Leakage limit on the layers of a vertical NOR string: a ferroelectric hafnium oxide model

Problem

A vertical NOR string has one cell in each layer. Its N n-channel cells are connected in parallel between a local source pillar and a local drain pillar. The gate stack contains ferroelectric hafnium oxide, whose polarization sets each cell to a low-threshold or a high-threshold state. One cell is selected with gate bias V_r; the other N − 1 gates are held at V₀.

Conventions and premises:
• Gate biases are measured from the source pillar. Each pillar is an equipotential, so all cells have the same drain bias.
• The threshold V_T is the gate bias at which a cell carries a fixed current I₀ at that drain bias.
• For V_G ≤ V_T the current is proportional to exp[qV_G/(nkT)], with q the elementary charge and n independent of temperature and equal for all cells.
• The read biases leave the polarization unchanged.
• Any data pattern may be stored, and every unselected cell may have the lowest threshold V₁.

The following assumed parameters define a model string at 300 K:
• threshold current I₀ = 10⁻⁷ A
• smallest current of a selected low-threshold cell, I_on = 2 × 10⁻⁶ A
• gate swing per decade of current, S = 0.09 V
• lowest threshold in the low state, V₁ = 0.15 V
• lowest threshold in the high state, V₂ = 0.65 V
• selected gate bias V_r = 0.60 V
• unselected gate bias V₀ = −0.05 V
• required current ratio m = 10

On heating, both V₁ and V₂ are assumed to fall by 0.0005 V/K, while I_on and I₀ are assumed to stay fixed.

(a) Derive the largest N for which I_on is at least m times the total leakage of the unselected cells, and evaluate it at 300 K.
(b) V₂ lies 0.05 V above V_r. Include the current of a selected high-threshold cell in the leakage and repeat the evaluation.
(c) Repeat both evaluations at 358 K. Does a string of 64 layers meet each criterion?
(d) Find the highest V₀ at which 64 layers meet the criterion of (b) at 358 K. Verify the choice V₀ = −0.06 V.

Solution

(a) Unselected cells alone

A tenfold change of exp[qV_G/(nkT)] requires a gate-voltage change

S = n(kT/q) ln 10.

Since the current equals I₀ at V_G = V_T, the subthreshold current is

I(V_G) = I₀ 10^((V_G − V_T)/S), for V_G ≤ V_T.

An unselected cell with the lowest threshold therefore carries

I_u = I₀ 10^(−(V₁ − V₀)/S)
= (10⁻⁷ A) × 10^(−[0.15 V − (−0.05 V)]/(0.09 V))
= 5.99 × 10⁻¹⁰ A.

A cell with a higher threshold carries less. The largest total leakage thus occurs when all N − 1 unselected cells have threshold V₁, and parallel currents add to (N − 1)I_u. The requirement I_on ≥ m(N − 1)I_u gives

N − 1 ≤ [I_on/(mI₀)] 10^((V₁ − V₀)/S).

The prefactor is

I_on/(mI₀) = (2 × 10⁻⁶ A)/[10 × (10⁻⁷ A)] = 2.

Hence N − 1 ≤ 333.6. Since N is an integer, the largest value is N = 334.

(b) Adding the selected cell

A selected cell in the high state, with the lowest threshold V₂, carries

I_s = I₀ 10^(−(V₂ − V_r)/S)
= (10⁻⁷ A) × 10^(−(0.65 V − 0.60 V)/(0.09 V))
= 2.78 × 10⁻⁸ A.

The largest string current for this stored state is I_s + (N − 1)I_u. For the low state the string current is at least I_on, because the unselected cells can only add to it. The two states are therefore separated by at least the factor m if

I_s + (N − 1)I_u ≤ I_on/m.

Solving for the number of unselected cells,

N − 1 ≤ (I_on/m − I_s)/I_u
= [I_on/(mI₀) − 10^(−(V₂ − V_r)/S)] 10^((V₁ − V₀)/S).

The numerator must be non-negative for any string to qualify. Here

I_on/m − I_s = 2.00 × 10⁻⁷ A − 2.78 × 10⁻⁸ A = 1.72 × 10⁻⁷ A,

so N − 1 ≤ 287.2 and the largest value is N = 288. The selected cell uses part of the leakage allowance before any other layer is counted.

(c) The hot string

At fixed n, the swing is proportional to absolute temperature:

S_hot = (0.09 V)(358 K)/(300 K) = 0.107 V.

The temperature rise is 58 K, so the thresholds become

V₁,hot = 0.15 V − (0.0005 V/K)(58 K) = 0.121 V,
V₂,hot = 0.65 V − (0.0005 V/K)(58 K) = 0.621 V.

Both off-state gate biases remain below the corresponding thresholds, so the subthreshold law still applies. The two cell currents are

I_u,hot = (10⁻⁷ A) × 10^(−[0.121 V − (−0.05 V)]/(0.107 V)) = 2.56 × 10⁻⁹ A,
I_s,hot = (10⁻⁷ A) × 10^(−(0.621 V − 0.60 V)/(0.107 V)) = 6.37 × 10⁻⁸ A.

The limits can now be compared:

Temperature | Largest N, criterion (a) | Largest N, criterion (b)
300 K | 334 | 288
358 K | 79 | 54

At 358 K, a string of 64 layers satisfies criterion (a) but fails criterion (b). In this model the current of the selected high-threshold cell decides whether the string qualifies.

The plot below shows the upper bound on N from each criterion against temperature, with V₀ = −0.05 V and V_r = 0.60 V held fixed; the largest N is the integer part of the bound. Both bounds fall on heating, but the one from criterion (b) drops below 64 layers before 358 K is reached, whereas the one from criterion (a) does so only above that temperature.

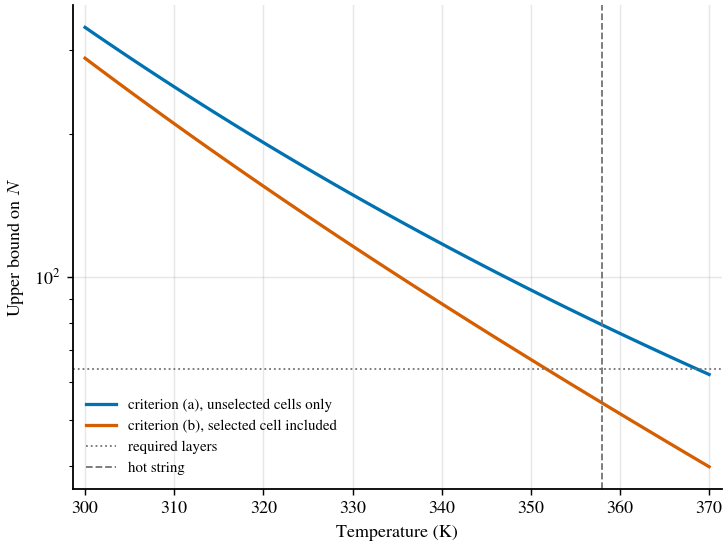

(d) Setting the unselected gate bias

With N = 64, the allowed current per unselected cell is

I_u,max = (I_on/m − I_s,hot)/(N − 1)
= (2.00 × 10⁻⁷ A − 6.37 × 10⁻⁸ A)/63
= 2.16 × 10⁻⁹ A.

Setting I₀ 10^((V₀ − V₁,hot)/S_hot) equal to this current gives

V₀,max = V₁,hot + S_hot log₁₀(I_u,max/I₀)
= 0.121 V + (0.107 V) log₁₀[(2.16 × 10⁻⁹ A)/(10⁻⁷ A)]
= −0.0578 V.

The choice V₀ = −0.06 V lies below this boundary. The resulting high-state string current is

I_off = I_s,hot + (N − 1)I₀ 10^((V₀ − V₁,hot)/S_hot) = 1.94 × 10⁻⁷ A,

and the current ratio is

I_on/I_off = (2 × 10⁻⁶ A)/(1.94 × 10⁻⁷ A) = 10.3,

which exceeds the required 10. The 64-layer model string then meets the criterion at 358 K.

The result also shows the leverage of V₀. At fixed temperature, lowering V₀ by one swing S divides I_u by ten and multiplies the bound on N − 1 by ten. It leaves I_s unchanged. If I_s exceeds I_on/m, no choice of V₀ can satisfy criterion (b).